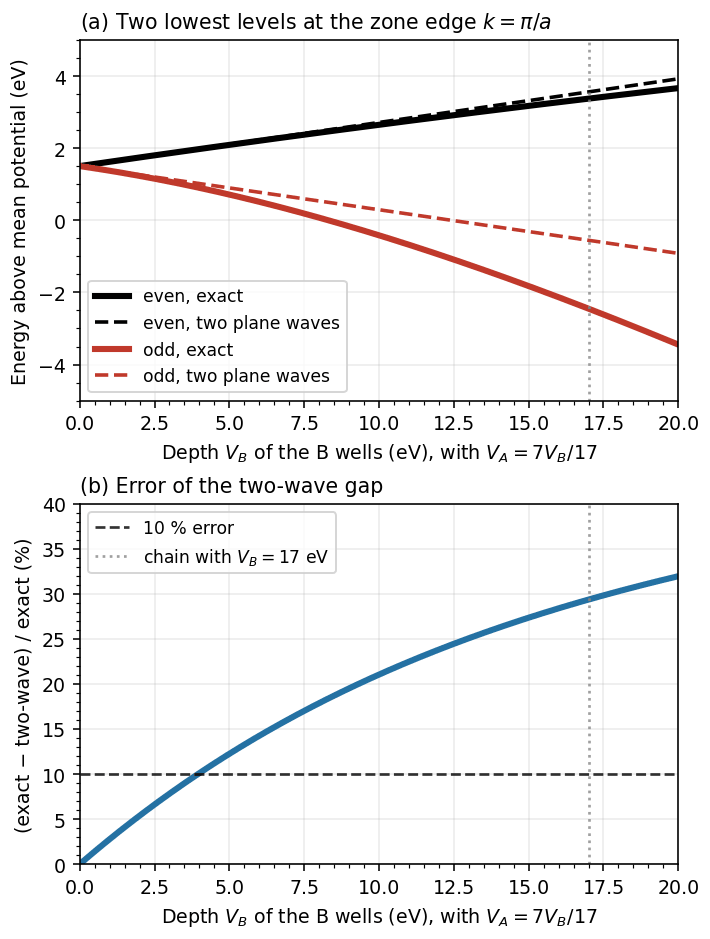

How large may a band gap be before the textbook two-wave formula fails? The formula mixes only the plane waves at $k=\pm\pi/a$ and gives a gap of $2|V_G|$, where $V_G$ is the Fourier component of the potential at $G=2\pi/a$. The test case is a model chain of alternating Gaussian wells A and B with period $a=0.50$ nm and independent electrons. The "exact" levels come from a calculation with many plane waves.

**Readings**

- Panel (b): the error reaches 10 % at $V_B=4.0\pm0.2$ eV.
- Panel (a), right edge: the dashed lines end at $3.9\pm0.1$ and $-0.9\pm0.1$ eV, a two-wave gap of 4.8 eV at $V_B=20$ eV.
- Panel (a), left edge: all lines start at the free-electron energy $T=1.5\pm0.1$ eV.

**Estimate**

The two-wave gap is proportional to depth, so at the 10 % limit it is $4.8\times4.0/20=0.96$ eV. The exact gap there is $0.96/0.9=1.07$ eV, and

$$\frac{E_\text{gap}}{T}=\frac{1.07}{1.5}\approx0.7\pm0.1 .$$

The reading of $T$ contributes most of the uncertainty.

For this chain, then, the formula is good to 10 % while the gap stays below about 0.7 of the kinetic energy at the zone edge. The chain marked by the dotted line is some four times too deep.

**How far the rule carries**

In panel (a), compare how far each solid line falls below its dashed partner. The plane waves left out of the formula push both levels down, and an equal push would leave the gap unchanged. The error comes from the inequality, which is mainly the work of the waves at $\pm3\pi/a$. In the red level, the Fourier components at $G$ and $2G$ add in the coupling to those waves; in the black level they largely cancel. The limit of 0.7 therefore belongs to this well shape and this ratio $V_A/V_B$. A potential with a weaker component at $2G$ would push the two levels more equally, and the formula would last to larger gaps.